# Electrons spilling into intrinsic silicon: a closed solution

An intrinsic semiconductor fills the half-space $x>0$. At $x=0$ it meets either a metal that fixes the surface potential or a donor-doped region of the same semiconductor. This guide derives the potential and the electron density in the intrinsic region, and then finds the boundary value that a doped neighbour imposes. At each **Predict** prompt, cover the lines below it and write down your own next step first.

## 1. Premises and conventions

1. The system is in thermal equilibrium at temperature $T$, so the Fermi level is constant. All quantities depend on $x$ alone.
2. Carriers obey Boltzmann statistics. The permittivity $\varepsilon$ and the intrinsic density $n_i$ are uniform in the semiconductor.
3. The intrinsic region contains no dopants and no charged traps.
4. The electrostatic potential $\psi$ is zero in the neutral intrinsic bulk, $x\to\infty$, where the field also vanishes.
5. The elementary charge is $q>0$, and $k$ is Boltzmann's constant. The reduced potential is $u=q\psi/kT$, with $u(0)=u_0>0$.

A positive $\psi$ lowers the electron energy. With a constant Fermi level, premises 2 and 4 therefore give

$$n=n_i e^{u},\qquad p=n_i e^{-u}.$$

## 2. The equation for the potential

**Predict:** which function of $u$ appears when these densities enter Poisson's equation?

The charge density is $\rho=q(p-n)=-2qn_i\sinh u$. Poisson's equation, $\psi''=-\rho/\varepsilon$, multiplied by $q/kT$ becomes

$$u''=\frac{2q^2n_i}{\varepsilon kT}\sinh u=\frac{\sinh u}{L_i^2},\qquad L_i=\sqrt{\frac{\varepsilon kT}{2q^2n_i}} .$$

The 2 under the root comes from the two carrier types, whose densities are equal in the intrinsic bulk. The length $L_i$ is the intrinsic Debye length.

## 3. First integration: the field

**Predict:** the equation does not contain $x$ explicitly. Which factor makes both sides total derivatives?

Multiply by $u'$. The left side becomes $(u'^2/2)'$ and the right side becomes $(\cosh u)'/L_i^2$. Integrating from $x$ to infinity, where $u=0$ and $u'=0$, gives

$$\frac{u'^2}{2}=\frac{\cosh u-1}{L_i^2}.$$

Since $\cosh u-1=2\sinh^2(u/2)$,

$$u'^2=\frac{4}{L_i^2}\sinh^2\frac u2 .$$

**Predict:** which sign of the square root belongs to $u_0>0$?

While $u>0$, the right side is nonzero, so the continuous function $u'$ cannot change sign. A positive $u'$ would carry $u$ away from its limit of zero. Hence

$$u'=-\frac{2}{L_i}\sinh\frac u2 .$$

The electric field is $\mathcal E=-\psi'=-(kT/q)u'$. At the boundary it is

$$\mathcal E(0)=\frac{2kT}{qL_i}\sinh\frac{u_0}{2},$$

and it points into the intrinsic region.

## 4. Second integration: the potential

**Predict:** after separating variables you need an antiderivative of $1/[2\sinh(u/2)]$. Try the logarithm of a hyperbolic tangent. What must its argument be?

Differentiate $\ln\tanh(u/4)$:

$$\frac{d}{du}\ln\tanh\frac u4=\frac{1}{4\sinh(u/4)\cosh(u/4)}=\frac{1}{2\sinh(u/2)} .$$

The chain rule and the first-order equation of Section 3 then give

$$\frac{d}{dx}\ln\tanh\frac u4=\frac{u'}{2\sinh(u/2)}=-\frac1{L_i}.$$

Integrating from 0 to $x$,

$$\boxed{\tanh\frac{u(x)}4=\tanh\frac{u_0}4\;e^{-x/L_i}} .$$

The right side is positive at every finite $x$, so $u$ stays positive, as the choice of sign required. It tends to zero for $x\to\infty$, so the bulk condition is met.

## 5. From potential to electron density

The density needs $e^u$, while the solution gives $\tanh(u/4)$. Define

$$s=e^{-u_0/2},\qquad \tau=\tanh\frac{x}{2L_i}.$$

**Predict:** can you write both factors on the right of the boxed solution as fractions in $s$ and $\tau$?

From the definition of the hyperbolic tangent,

$$\tanh\frac{u_0}{4}=\frac{1-s}{1+s},\qquad e^{-x/L_i}=\frac{1-\tau}{1+\tau}.$$

The same identity at position $x$ gives $e^{-u/2}=(1-t)/(1+t)$ with $t=\tanh(u/4)$. Inserting the product of the two fractions for $t$,

$$e^{-u/2}=\frac{(1+s)(1+\tau)-(1-s)(1-\tau)}{(1+s)(1+\tau)+(1-s)(1-\tau)}=\frac{s+\tau}{1+s\tau}.$$

Now use $n=n_i(e^{-u/2})^{-2}$ and $n(0)=n_i/s^2$:

$$n(x)=n(0)\left[\frac{1+s\tau}{1+\tau/s}\right]^2 .$$

No approximation beyond the premises has entered this density.

## 6. The profile near a strongly accumulated boundary

Let $n(0)\gg n_i$, which means $s\ll1$. Define the Debye length at the boundary density, counting electrons alone:

$$L_0=\sqrt{\frac{\varepsilon kT}{q^2n(0)}} .$$

**Predict:** how are $L_0$ and $L_i$ related?

Since $n(0)=n_i/s^2$, the definitions give $L_0=\sqrt2\,L_i s$, or

$$\sqrt2\,L_0=2L_i s .$$

Measure distance by $\xi=x/(\sqrt2L_0)$. Then $x/(2L_i)=s\xi$ and $\tau=\tanh(s\xi)$. As $s\to0$ at fixed $\xi$, $s\tau\to0$ and $\tau/s\to\xi$. The density therefore approaches

$$\boxed{n(x)\simeq\frac{n(0)}{\left[1+x/(\sqrt2L_0)\right]^2}}\qquad (n(0)\gg n_i,\quad x\ll 2L_i).$$

**Predict:** does this shorter formula lie above or below the full density?

For $x>0$, $\tanh(x/2L_i)<x/2L_i$, so $\tau/s<\xi$. The numerator $1+s\tau$ exceeds 1. Both inequalities make the full density larger, so the near-boundary formula is a lower bound.

## 7. What a doped neighbour does to $u_0$

A metal with a fixed surface potential supplies $u_0$ directly. A doped neighbour does not: its own bands bend as well. Let $x<0$ now hold fully ionized donors of uniform density $N_D$, with an abrupt edge at $x=0$ and no sheet charge there. The charge density on this side is $q(p-n+N_D)$, so

$$u''=\frac1{L_i^2}\left(\sinh u-\frac{N_D}{2n_i}\right).$$

Deep in the doped region the charge vanishes. The bulk value $u_b$ therefore satisfies

$$\sinh u_b=\frac{N_D}{2n_i}.$$

Multiply by $u'$ and integrate from $x=-\infty$, where $u=u_b$ and $u'=0$:

$$\frac{u'^2}{2}=\frac{1}{L_i^2}\left[\cosh u-\cosh u_b-(u-u_b)\sinh u_b\right].$$

**Predict:** which two quantities must be continuous at $x=0$, and which term will cancel?

The potential is continuous. With equal permittivities and no sheet charge, the field is continuous too. Equate $u'^2/2$ at $u=u_0$ with the intrinsic-side result of Section 3:

$$\cosh u_0-\cosh u_b-(u_0-u_b)\sinh u_b=\cosh u_0-1 .$$

The terms $\cosh u_0$ cancel, leaving an equation linear in $u_0$:

$$u_0=u_b-\frac{\cosh u_b-1}{\sinh u_b}=u_b-\tanh\frac{u_b}{2}.$$

Equating squares leaves the signs of the slopes to be checked. Because $\tanh y<y$ for $y>0$, the result obeys $0<u_0<u_b$. The strict convexity of $\cosh$ makes the bracket on the doped side positive for $u\ne u_b$, so $u$ falls monotonically from $u_b$ to $u_0$. Both slopes at the junction are negative, and the match is consistent.

**Predict:** what remains when $N_D\gg n_i$?

Neutrality gives $N_D/n_i=e^{u_b}(1-e^{-2u_b})$. Eliminating the isolated $u_b$,

$$u_0=\ln\frac{N_D}{n_i}-\tanh\frac{u_b}{2}-\ln\left(1-e^{-2u_b}\right).$$

As $N_D/n_i\to\infty$, $u_b\to\infty$. The hyperbolic tangent tends to 1 and the last logarithm to 0. Thus

$$\boxed{u_0\simeq\ln\frac{N_D}{n_i}-1,\qquad n(0)\simeq\frac{N_D}{e}}\qquad(N_D\gg n_i),$$

where $e$ is the base of natural logarithms. The doped side gives up one thermal voltage, $kT/q$, of potential between its bulk and the junction. The intrinsic side then follows the solutions of Sections 4 to 6 with this $u_0$.

## 8. The charge that has spilled over

**Predict:** can you find the net number of electrons per area without integrating the density profile?

Gauss's law does it. The field is $\mathcal E(0)$ at the boundary and zero in the bulk, so

$$N_s=\int_0^\infty(n-p)\,dx=\frac{\varepsilon\mathcal E(0)}q=4n_iL_i\sinh\frac{u_0}{2}.$$

The last step uses $\varepsilon kT/q^2=2n_iL_i^2$. For a metal contact, the balancing positive charge lies on the metal surface. For a doped neighbour, it lies in the doped region.

## 9. Numerical illustration: a low-work-function metal on undoped silicon

Consider a model contact at 300 K. The metal's low work function is represented by a fixed positive surface potential, assumed to be $\psi(0)=$ 0.40 V. The intrinsic density is assumed to be 10¹⁰ cm⁻³. The relative permittivity is 11.7 (compiled value, Ioffe Institute), and the band gap is 1.12 eV (compiled value, Wing 2021). The effective densities of states of the two bands are assumed equal, which puts the intrinsic level at midgap.

**Check the statistics first.** The Boltzmann factor exceeds the Fermi occupation by the fraction $e^{-(E-E_F)/kT}$ for an electron state of energy $E$, where $E_F$ is the Fermi level. This fraction is largest at the conduction-band edge at the surface, which lies 0.160 eV above the Fermi level. There it is 0.21 percent.

**Scales.** The thermal voltage is 0.0259 V, which gives

- $u_0=$ 15.5 and $s=$ 4.37 × 10⁻⁴;
- $L_i=$ 2.89 × 10⁴ nm;
- $n(0)=$ 5.24 × 10¹⁶ cm⁻³;
- $L_0=$ 17.9 nm and $\sqrt2L_0=$ 25.2 nm.

**Predict:** by what factor does the density fall over the distance $\sqrt2L_0$?

The near-boundary formula gives a factor of 4. The table compares it with the full density of Section 5; the last row is at $x=L_i$.

| $x$ (nm) | full $n$ (cm⁻³) | near-boundary $n$ (cm⁻³) |
|---|---|---|
| 25 | 1.32 × 10¹⁶ | 1.32 × 10¹⁶ |
| 100 | 2.13 × 10¹⁵ | 2.13 × 10¹⁵ |
| 1000 | 3.18 × 10¹³ | 3.18 × 10¹³ |
| 2.89 × 10⁴ | 4.68 × 10¹⁰ | 3.99 × 10¹⁰ |

In the first three rows the columns agree to better than one part in a thousand. At $x=L_i$ the condition $x\ll2L_i$ is no longer met, and the shorter formula is low by more than a tenth.

The electron density $n$ is plotted against the distance $x$ from the contact, from the full solution and from the near-boundary formula, with $T=$ 300 K, $\psi(0)=$ 0.40 V, $n_i=$ 10¹⁰ cm⁻³ and a relative permittivity of 11.7 held fixed. Both curves bend downwards around $x=\sqrt2L_0$ and then fall together over several decades. Far from the contact the full density levels off at $n_i$, while the near-boundary formula keeps falling and drops below $n_i$.

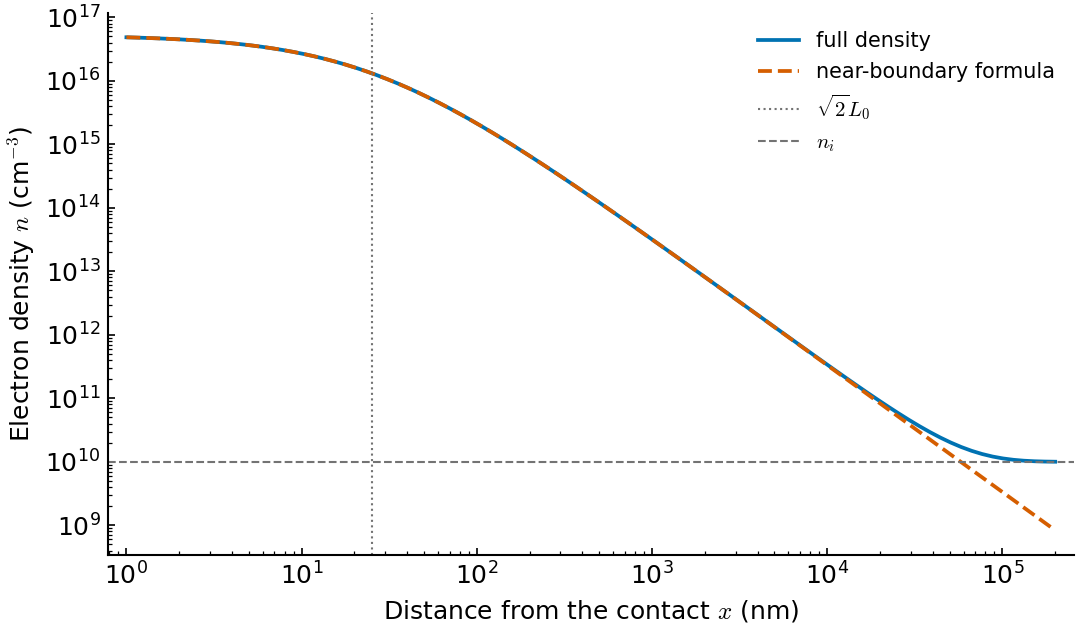

**Field and charge.** The surface field is 2.05 × 10⁴ V/cm, and the net electron density per area is 1.32 × 10¹¹ cm⁻².

**The equivalent doped junction.** Replace the metal by donor-doped material with the same $\varepsilon$ and $n_i$. The intrinsic side keeps the same profile if the doped side produces the same $u_0$. Solving the matching condition of Section 7 gives $u_b=$ 16.5 and $N_D=$ 1.43 × 10¹⁷ cm⁻³, which agrees with $e\,n(0)$ to better than one part in $10^5$. In this model, the metal contact and that doped layer produce the same electron distribution in the undoped silicon.